# Hillert's two-dimensional grain sizes when one texture is favoured

In a columnar film, each grain is described by the radius $R$ of the circle with its area. Mean-field growth with boundary mobility $m$ and boundary energy $\gamma$ reads

$$\frac{dR}{dt}=c\left(\frac1{R_c}-\frac1R\right),\qquad c=m\gamma ,$$

and with conserved total area its steady density in $u=R/R_c$ is

$$P(u)=\frac{8e^2u}{(2-u)^4}\,e^{-4/(2-u)}\quad(0<u<2),\qquad P=0\ \text{above}.$$

This page examines one assumption behind it: **all grains have the same free energy per film area**. The test case is a Cu film under thermal strain, with a few (100) grains in a (111) matrix. The indices name the crystal plane parallel to the film.

## Where the assumption enters

The bracket in the growth law, times $\gamma$, is the pressure on a boundary. It contains curvature alone, so two grains of equal size grow at equal rates whatever their orientation.

Conserved area requires $\langle R(1/R_c-1/R)\rangle=0$, which gives $\langle R\rangle=R_c$. Take $\tau=\ln(R_c/R_0)$ as the clock, with $R_0$ the starting value of $R_c$. The result uses the steady state in which $du/d\tau$ has a double zero. This selection sets $R_c\,dR_c/dt=c/4$, and then

$$\frac{du}{d\tau}=4\left(1-\frac1u\right)-u=-\frac{(2-u)^2}{u}.$$

At fixed area the number of grains falls as $R_c^{-2}=R_0^{-2}e^{-2\tau}$. Continuity therefore demands

$$\frac{d}{du}\left[-\frac{(2-u)^2}{u}P\right]=2P ,$$

and the normalised solution is the density above.

## Dropping it

Let a (100) grain have an energy per volume lower by $\Delta W$ than the matrix. Its boundary then feels an extra outward pressure $\Delta W$:

$$\frac{dR}{dt}=c\left(\frac1{R_c}-\frac1R+\frac{\Delta W}{\gamma}\right).$$

The premises are:

- The (100) grains are so few that the matrix keeps its Hillert density and sets $R_c$.
- All boundaries share $m$ and $\gamma$.
- $\Delta W$ is constant during growth.
- At $\tau=0$ the (100) grains also have the density $P$.

For the (100) class,

$$\frac{du}{d\tau}=-\frac{(2-u)^2}{u}+4\delta,\qquad \delta=\frac{\Delta W\,R_c}{\gamma}\propto e^{\tau}.$$

At $u=2$ this velocity is $4\delta>0$, so the largest favoured grains cross the old cut-off. The correction below is the first order in $\delta$ at fixed $u<2$.

### Equation for the correction

Write the number density of the class as $e^{-2\tau}P(u)(1+r)$, up to a constant factor. To first order, continuity gives

$$\frac{\partial r}{\partial\tau}-\frac{(2-u)^2}{u}\frac{\partial r}{\partial u}=-4\delta\,\frac{P'}{P},\qquad \frac{P'}{P}=\frac1u+\frac4{2-u}-\frac4{(2-u)^2}.$$

Since $\partial\delta/\partial\tau=\delta$, try $r=\delta\,a(u)$ with $q=2-u$ and $a=A/q^2+B+Cq$. Multiplication by $uq$ turns the equation into

$$\frac{2A}{q}-3A+2Bq+(2C-B)q^2=\frac{32}{q}-48+12q .$$

Hence $A=16$, $B=6$, $C=3$, and

$$a(u)=\frac{16}{(2-u)^2}+6+3(2-u).$$

### Starting condition

This solution does not vanish at $\tau=0$. The equation without its right-hand side is solved by any function of $S(u)+\tau$, where

$$S(u)=\frac2{2-u}+\ln(2-u),\qquad S'(u)=\frac{u}{(2-u)^2}.$$

With $\lambda=R_c/R_0$, a grain now at $u$ started, to leading order, at the $v$ that satisfies $S(v)=S(u)+\ln\lambda$. The starting value of $\delta$ was $\delta/\lambda$. The correction that vanishes at the start is therefore

$$\boxed{\,r(u)=\delta\left[a(u)-\frac{a(v)}{\lambda}\right]\,}$$

### Number of surviving grains

Grains are conserved along their paths, so $P(u)\,du=\lambda^2P(v)\,dv$. Integrating $P\,r$ gives the relative excess of (100) grains over the Hillert count:

$$\frac{\Delta N}{N}=n\,\delta,\qquad n=\int_0^2 aP\,du-\lambda\int_{v_*}^2 aP\,dv ,$$

where $v_*$ is the starting point of a grain that vanishes now, $S(v_*)=S(0)+\ln\lambda$. The first integral equals 32. The normalised size density of the class is $P\,(1+r-n\delta)$.

## Size in the Cu film

**Geometry.** The film is 200 nm thick. Growth starts when the mean grain diameter $2R_c$ equals the thickness and is examined when it is 5 times the thickness. So $\lambda=$ 5 and $R_c=$ 500 nm.

**Strain.** The film is held 10 K above its stress-free temperature, on a substrate with an assumed expansion of 3 ppm/K. For Cu the compiled value is 16.5 ppm/K (Kaye and Laby Online, 293 K). The model takes the mismatch as purely elastic, with the same equal-biaxial in-plane strain in every grain. Its magnitude is $\eta=$ 1.35 × 10⁻⁴.

**Energy.** The film surface is free of normal stress, so the energy per volume is $M\eta^2$. For (100), zero normal stress gives a normal strain $-2C_{12}\eta/C_{11}$ and

$$M_{100}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

For (111), with $K=C_{11}+2C_{12}$ and normal strain $\eta_3$, the energy is $K(2\eta+\eta_3)^2/6+2C_{44}(\eta_3-\eta)^2/3$. Its minimum over $\eta_3$ gives

$$M_{111}=\frac{6C_{44}K}{K+4C_{44}} .$$

The compiled room-temperature constants (Blaschke) are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The model uses them at its growth temperature. They give $M_{100}=$ 115 GPa and $M_{111}=$ 261 GPa, so (100) grains are favoured by

$$\Delta W=(M_{111}-M_{100})\,\eta^2 ,$$

which is 2.67 kPa. The sign of the strain drops out.

**Result.** With an assumed boundary energy of 0.6 J/m² and equal surface and interface energies for both textures, $\delta=$ 0.00223. The coefficient is $n=$ 13.0, so the model film holds 2.90 % more (100) grains than the Hillert count. By size:

| $u$ | $P(u)$ | $r/\delta$ | change in number density (%) | change in normalised density (%) |
|---|---|---|---|---|
| 1/2 | 0.406 | 2.96 | 0.659 | −2.24 |
| 1 | 1.08 | 8.06 | 1.79 | −1.11 |
| 3/2 | 0.476 | 41.1 | 9.15 | 6.25 |

All three sizes gain grains, and the gain is largest at $u=3/2$. The normalised density therefore falls at the two smaller sizes and rises at the largest.

At which sizes do the favoured grains gain in number, and at which do they gain in share of their class? The plot shows both first-order changes against $u$ for the model film, with $\lambda=$ 5 and $\delta=$ 0.00223 held fixed. The number density is raised over the whole plotted range, while the normalised density changes from a loss to a gain between $u=1$ and $u=3/2$.

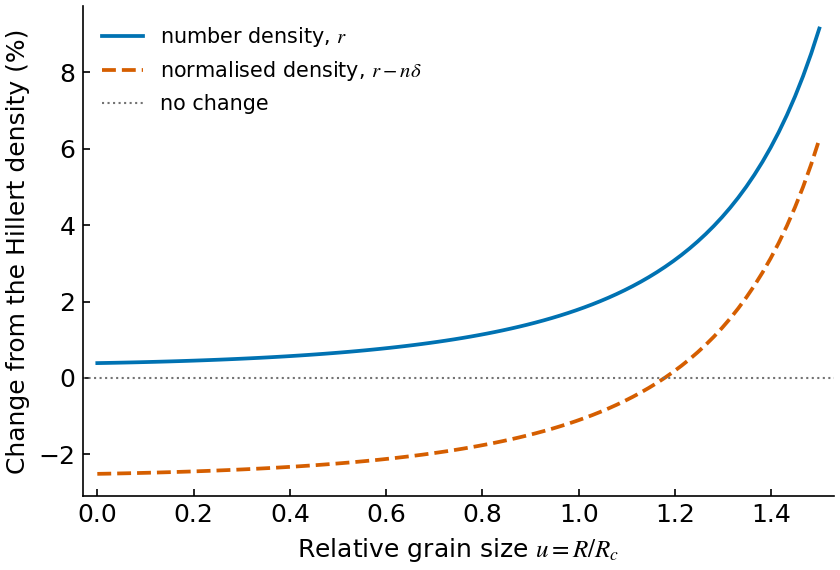

Two consequences follow from the formulas:

- **Temperature offset.** At fixed geometry $\delta\propto(\Delta T)^2$. The first-order term at $u=3/2$ would equal the leading term at an offset of 33.1 K. The expansion in small $r$ cannot be used there.
- **Surface energy.** Let the summed energy of the film's top and bottom faces be lower by $\Delta\sigma$ for (100). This adds a pressure $\Delta\sigma/h$, with $h$ the film thickness. A difference $\Delta\sigma=h\,\Delta W$, here 0.534 mJ/m², would produce the same correction as the strain.